# Specific mass shift of 1s2p and 1s²2p ions at large Z

**Result.** Let $m$ be the electron mass, $M$ the nuclear mass, $Z$ the nuclear charge number and $E_h=\hbar^2/(ma_0^2)$ the hartree. To first order in $m/M$ and leading order in $1/Z$, the specific mass shift is

$$E_{\rm S}=w_0\,Z^2\,\frac{m}{M}\,E_h ,$$

| State | $w_0$ |
|---|---|
| $1s2p\;{}^1P$ | $+2^9/3^8$ |
| $1s2p\;{}^3P$ | $-2^9/3^8$ |
| $1s^22p\;{}^2P$ | $-2^9/3^8$ |
| $1s^2$, $1s2s$, $1s^22s$ | $0$ |

The fraction $2^9/3^8$ equals 0.0780. A positive $E_{\rm S}$ raises the level.

**Premises.** The nucleus is a point charge of finite mass. All particles are nonrelativistic and interact through Coulomb forces, so the Hamiltonian contains no spin. The electrons obey the Pauli principle. The limit of large $Z$ is taken within this Hamiltonian.

## Comment 1. On "the nucleus moves, hence a term p₁·p₂"

The operator follows from a change of coordinates. Let the nucleus be at $\mathbf R$ and the $N$ electrons at $\mathbf x_i$. Introduce

$$\mathbf r_i=\mathbf x_i-\mathbf R,\qquad \mathbf X=\frac{M\mathbf R+m\sum_i\mathbf x_i}{M+Nm}.$$

The chain rule gives

$$\nabla_{\mathbf x_i}=\nabla_{\mathbf r_i}+\frac{m}{M+Nm}\nabla_{\mathbf X},\qquad
\nabla_{\mathbf R}=-\sum_i\nabla_{\mathbf r_i}+\frac{M}{M+Nm}\nabla_{\mathbf X}.$$

The potential depends on the $\mathbf r_i$ alone, so the total momentum is conserved and can be set to zero. The terms with $\nabla_{\mathbf X}$ then vanish. With $\mathbf p_i=-i\hbar\nabla_{\mathbf r_i}$, each electron has momentum $\mathbf p_i$ and the nucleus has momentum $-\sum_i\mathbf p_i$. The kinetic energy is

$$T=\sum_i\frac{p_i^2}{2m}+\frac{1}{2M}\Big(\sum_i\mathbf p_i\Big)^2 .$$

The square contains each $p_i^2$ once and each product $\mathbf p_i\cdot\mathbf p_j$ with $i<j$ twice. Therefore

$$T=\sum_i\frac{p_i^2}{2\mu}+\frac1M\sum_{i<j}\mathbf p_i\cdot\mathbf p_j,\qquad \frac1\mu=\frac1m+\frac1M .$$

The replacement of $m$ by $\mu$ in the first sum produces the normal mass shift. The second sum produces the specific mass shift. Its prefactor is $1/M$, since the sum counts each pair once.

## Comment 2. On "to first order, with hydrogenic orbitals"

Two small parameters are involved, and a scaling separates them. Measure lengths in units of $a_\mu/Z$, where $a_\mu=a_0m/\mu$, and write $\mathbf r_i=(a_\mu/Z)\boldsymbol\rho_i$ and $\mathbf p_i=(Z\hbar/a_\mu)\boldsymbol\pi_i$. Since $\hbar^2/(\mu a_\mu^2)=(\mu/m)E_h$, the Hamiltonian becomes

$$H=Z^2\frac{\mu}{m}E_h\left[H_0+\frac1Z V+\kappa W\right],\qquad \kappa=\frac{\mu}{M},$$

$$H_0=\sum_i\left(\frac{\pi_i^2}{2}-\frac1{\rho_i}\right),\qquad V=\sum_{i<j}\frac1{\rho_{ij}},\qquad W=\sum_{i<j}\boldsymbol\pi_i\cdot\boldsymbol\pi_j .$$

The operators in the bracket contain neither $Z$ nor a mass. At fixed $1/Z$, first-order perturbation theory in $\kappa$ gives the energy

$$Z^2\frac{\mu}{m}E_h\,\kappa\,\langle W\rangle ,$$

where the expectation value is taken in the eigenstate of $H_0+V/Z$. The factor $(\mu/m)\kappa$ equals $(\mu/m)^2(m/M)$. Since $\mu/m=1/(1+m/M)$, it differs from $m/M$ first in order $(m/M)^2$. Hence, to first order in $m/M$,

$$E_{\rm S}=Z^2\frac mM E_h\,\langle W\rangle .$$

It remains to find the limit $w_0$ of $\langle W\rangle$ as $1/Z\to0$. The operator $V$ is relatively bounded with respect to $H_0$. By the Kato–Rellich theorem, an isolated, nondegenerate eigenvalue of $H_0$ and its eigenprojection are then analytic in $1/Z$ near zero. The limit is therefore the expectation value in the eigenstate of $H_0$, which is built from hydrogenic orbitals. The next comment checks that the eigenvalue is isolated and nondegenerate.

## Comment 3. On "the configuration 1s2p"

The hydrogenic energies depend on $n$ alone, so $1s2s$ and $1s2p$ are degenerate under $H_0$. A degenerate level could force a mixture of configurations even for arbitrarily weak repulsion. Symmetry settles the matter.

**Two electrons.** The energy of $1s2p$ is $-\tfrac12-\tfrac18=-\tfrac58$ in the scaled units. A pair with one electron in $n=1$ has this energy if the other is in $n=2$. A pair with both electrons in $n\ge2$ has at least $-\tfrac14$. The degenerate space thus consists of $1s2s$ and $1s2p$. These have opposite parity, and $V$ conserves parity, $L$, $S$ and their projections. For given $S$, $M_S$ and $M_L$ there is one odd state. The continuum starts at $-\tfrac12$, above $-\tfrac58$, so the eigenvalue is isolated.

**Three electrons.** The energy of $1s^22p$ is $-1-\tfrac18=-\tfrac98$. The Pauli principle admits at most two electrons in $n=1$, so the degenerate space consists of $1s^22s$ and $1s^22p$. Parity separates them again. The continuum starts at $-1$, above $-\tfrac98$.

In both cases the limiting state is a single configuration, fixed before any repulsion integral is computed.

## Comment 4. On "plus for the singlet, minus for the triplet"

Write $s$ for the scaled $1s$ orbital and $q$ for a scaled $2p$ orbital. The spin singlet is antisymmetric under exchange and the spin triplet is symmetric. The spatial functions must have the opposite symmetry:

$$\Phi_\pm=\frac{1}{\sqrt2}\big[s(1)q(2)\pm q(1)s(2)\big],\qquad +\;\text{for }{}^1P,\quad -\;\text{for }{}^3P .$$

Insert this in $\langle\boldsymbol\pi_1\cdot\boldsymbol\pi_2\rangle$. The two direct terms are equal, and so are the two exchange terms:

$$\langle\Phi_\pm|\boldsymbol\pi_1\cdot\boldsymbol\pi_2|\Phi_\pm\rangle
=\langle s|\boldsymbol\pi|s\rangle\cdot\langle q|\boldsymbol\pi|q\rangle
\pm\langle s|\boldsymbol\pi|q\rangle\cdot\langle q|\boldsymbol\pi|s\rangle .$$

The direct term vanishes: $s$ and $q$ each have definite parity and $\boldsymbol\pi$ is odd. In the exchange term, hermiticity gives $\langle q|\pi_k|s\rangle=\langle s|\pi_k|q\rangle^*$, so that

$$\langle\boldsymbol\pi_1\cdot\boldsymbol\pi_2\rangle_\pm=\pm\sum_{k=x,y,z}\big|\langle s|\pi_k|q\rangle\big|^2 .$$

The complex conjugate decides the sign. For real orbitals $\langle s|\pi_k|q\rangle$ is imaginary, and its plain square would be negative. The product that occurs is the element times its conjugate, which is nonnegative.

The operator $W$ acts on space alone, so it has no matrix element between $S=0$ and $S=1$. If an added spin-dependent interaction produces a state $\cos\theta\,|{}^1P_1\rangle+\sin\theta\,|{}^3P_1\rangle$ from these two limiting states, then

$$\langle W\rangle=(\cos^2\theta-\sin^2\theta)\,w_0({}^1P)=\cos2\theta\;w_0({}^1P).$$

The signs in the result table thus belong to pure $LS$ states, as the spin-free premise provides.

## Comment 5. On "the matrix element of p is elementary"

Take the $2p$ orbital with $m_l=0$. The normalised scaled orbitals are

$$s=\frac{e^{-\rho}}{\sqrt\pi},\qquad q_0=\frac{\rho\cos\vartheta\,e^{-\rho/2}}{4\sqrt{2\pi}} .$$

Integration by parts moves the derivative to the simpler orbital, and the boundary term vanishes because both functions decay exponentially:

$$\langle s|\pi_z|q_0\rangle=-i\int s\,\partial_zq_0\,d^3\rho=i\int(\partial_zs)\,q_0\,d^3\rho .$$

Since $\partial_z s=-\cos\vartheta\,s$, this equals

$$-i\int\cos\vartheta\,s\,q_0\,d^3\rho
=-\frac{i}{4\sqrt2\,\pi}\int_0^\infty\rho^3e^{-3\rho/2}\,d\rho\int\cos^2\vartheta\,d\Omega .$$

The radial integral is $3!/(3/2)^4=2^5/3^3$, and the angular integral is $4\pi/3$. The product is

$$\langle s|\pi_z|q_0\rangle=-i\,\frac{1}{3\sqrt2}\,\frac{2^5}{3^3}=-i\,\frac{2^{9/2}}{3^4}.$$

The $x$ and $y$ elements contain $\int_0^{2\pi}\cos\varphi\,d\varphi$ and $\int_0^{2\pi}\sin\varphi\,d\varphi$, both zero. Thus

$$\sum_k\big|\langle s|\pi_k|q_0\rangle\big|^2=\frac{2^9}{3^8}.$$

**A second route.** Let $h=\pi^2/2-1/\rho$. The commutator $[h,z]=-i\pi_z$ gives

$$\langle s|\pi_z|q_0\rangle=i(\varepsilon_{1s}-\varepsilon_{2p})\langle s|z|q_0\rangle=-\frac{3i}{8}\,\langle s|z|q_0\rangle .$$

The dipole element has one more power of $\rho$ in the radial integral, $4!/(3/2)^5=2^8/3^4$. Hence $\langle s|z|q_0\rangle=2^{15/2}/3^5$. Multiplication by $-3i/8$ returns $-i\,2^{9/2}/3^4$, in agreement with the gradient integral in both size and sign.

The dipole curve peaks farther from the nucleus, at $\rho=8/3$, than the gradient curve, which peaks at $\rho=2$. Plotted are the radial integrands of the two routes to $|\langle s|\pi_z|q_0\rangle|$, with the angular integral and all prefactors included. The two routes weight the orbitals differently, yet the area under each curve is the same, $2^{9/2}/3^4$.

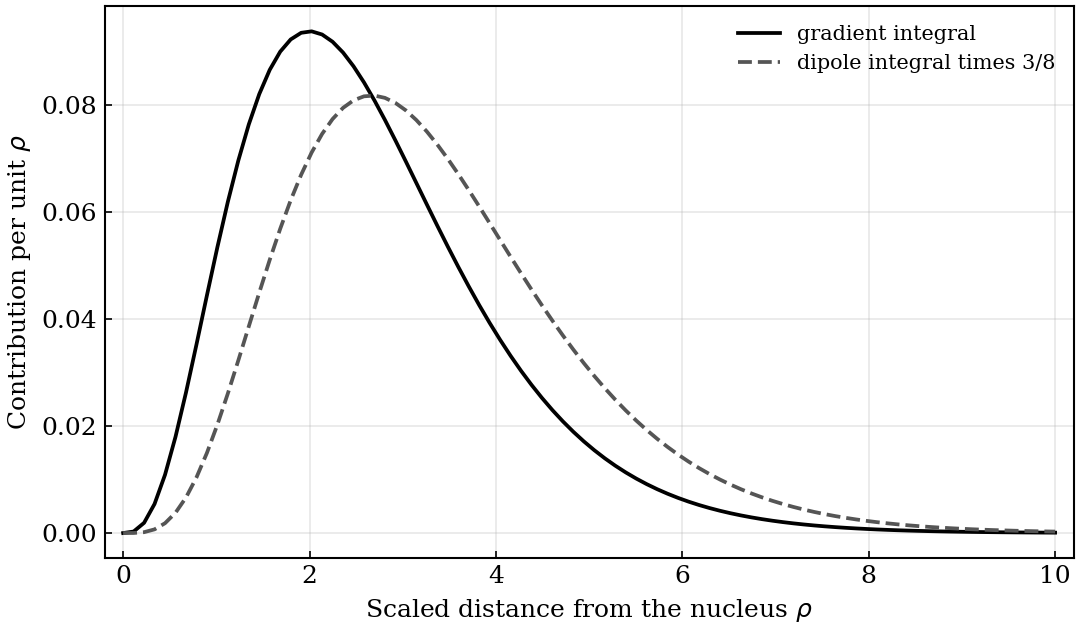

## Comment 6. On "for any component of the 2p orbital"

The result must be the same for all values of $m_l$, because $W$ is a scalar under rotation. The explicit sum confirms it. In terms of the real orbitals $q_x,q_y,q_z$,

$$q_{\pm1}=\mp\frac{1}{\sqrt2}(q_x\pm iq_y).$$

Set $g=2^{9/2}/3^4$. By symmetry $\langle s|\pi_j|q_k\rangle=-ig\,\delta_{jk}$. The $x$ and $y$ elements for $q_{\pm1}$ each have modulus $g/\sqrt2$, and the $z$ element vanishes. The sum of squares is $g^2/2+g^2/2=g^2$, as for $m_l=0$.

This $g^2$ contains the sum over the Cartesian components of $\boldsymbol\pi$ for one $2p$ orbital. A further sum over the three values of $m_l$ would give $3g^2$, which does not belong to a state with a single $2p$ electron.

Together with Comment 4 this proves $w_0=\pm2^9/3^8$ for the two-electron levels.

## Comment 7. On "the same magnitude for 1s²2p"

There are two $1s$ electrons, yet the shift is not doubled. Take the state with the $2p$ spin up, which is the determinant of $1s{\uparrow}$, $1s{\downarrow}$ and $2p{\uparrow}$. The Slater–Condon rule for a two-electron operator gives

$$\langle W\rangle=\sum_{a<b}\Big[\langle a|\boldsymbol\pi|a\rangle\cdot\langle b|\boldsymbol\pi|b\rangle-\langle a|\boldsymbol\pi|b\rangle\cdot\langle b|\boldsymbol\pi|a\rangle\Big],$$

where $a$ and $b$ are occupied spin orbitals. Every direct term vanishes by parity. The exchange terms are:

- $1s{\uparrow}$ with $1s{\downarrow}$: zero, because the spins are orthogonal.
- $1s{\downarrow}$ with $2p{\uparrow}$: zero, for the same reason.
- $1s{\uparrow}$ with $2p{\uparrow}$: $-g^2$.

The sum is $w_0=-g^2=-2^9/3^8$.

The two-electron result gives the same answer. The pair $1s{\uparrow}\,2p{\uparrow}$ is a pure triplet and contributes $-g^2$. The pair $1s{\downarrow}\,2p{\uparrow}$ is half singlet and half triplet, and its contributions $+g^2/2$ and $-g^2/2$ cancel.

## Comment 8. On "zero for configurations of s electrons"

All $s$ orbitals are even and $\boldsymbol\pi$ is odd, so $\langle ns|\boldsymbol\pi|n's\rangle=0$ for every $n$ and $n'$. Each direct and exchange term contains such elements. Hence $w_0=0$ whenever the limiting state is built from $s$ orbitals alone. This holds for $1s^2$, which is the nondegenerate ground state of $H_0$ for two electrons, and for $1s2s$ and $1s^22s$ by the parity argument of Comment 3.

The condition on the limiting state matters for $1s^22s^2$. Under $H_0$ this configuration is degenerate with $1s^22p^2\;{}^1S$, which has the same parity, $L$ and $S$. With a suitable choice of phase, the matrix element of $V$ between them is

$$\sqrt3\iint\frac{f(1)\,f(2)}{\rho_{12}}\,d^3\rho_1\,d^3\rho_2,\qquad f=\psi_{2s}\,q_0 .$$

This is positive, being proportional to the electrostatic energy of the charge density $f$. The limiting state is therefore a mixture $a|1s^22s^2\rangle+b|1s^22p^2\rangle$ with $b\neq0$.

In the $2p^2$ part, each of the two $2p$ electrons has one $1s$ partner of equal spin, which gives $-2g^2$. The cross terms contain $\langle2s|\boldsymbol\pi|2p\rangle$. The commutator of Comment 5 makes this element proportional to $\varepsilon_{2s}-\varepsilon_{2p}=0$. The result is $w_0=-2b^2g^2$, which is not zero.

## Comment 9. On "specific against normal shift"

The factor $\mu/m$ in Comment 2 multiplies the whole energy. To first order it changes an energy $E$ by $-(m/M)E$. At leading order in $1/Z$, the interval from $1s^2$ to $1s2p$ is $\tfrac38Z^2E_h$. Its normal shift is therefore $-\tfrac38Z^2(m/M)E_h$. The ground level has $w_0=0$, so the total shift of the interval is

$$\Delta E=\left(-\frac38\pm\frac{2^9}{3^8}\right)Z^2\frac mM E_h ,$$

with the upper sign for ${}^1P$. The specific part has 0.208 times the magnitude of the normal part. It opposes the normal shift for the singlet and adds to it for the triplet.

## Comment 10. On "1s2p in ¹²C⁴⁺ and ¹³C⁴⁺"

Here $Z=6$. The given atomic masses are 12 amu and 13.00335 amu. The nuclear mass is taken as the atomic mass less six electron masses, with the mass equivalent of the electronic binding energy left out. The leading-order formula then gives these specific mass shifts:

| Level | $^{12}$C⁴⁺ (meV) | $^{13}$C⁴⁺ (meV) | Change from 12 to 13 (meV) |
|---|---|---|---|
| $1s2p\;{}^1P$ | 3.50 | 3.23 | −0.270 |
| $1s2p\;{}^3P$ | −3.50 | −3.23 | 0.270 |

The heavier nucleus has the smaller shift in magnitude. The specific term thus lowers the singlet and raises the triplet on passing from $^{12}$C to $^{13}$C. Its contribution to the interval $E({}^1P)-E({}^3P)$ changes by −0.540 meV, or −4.35 cm⁻¹.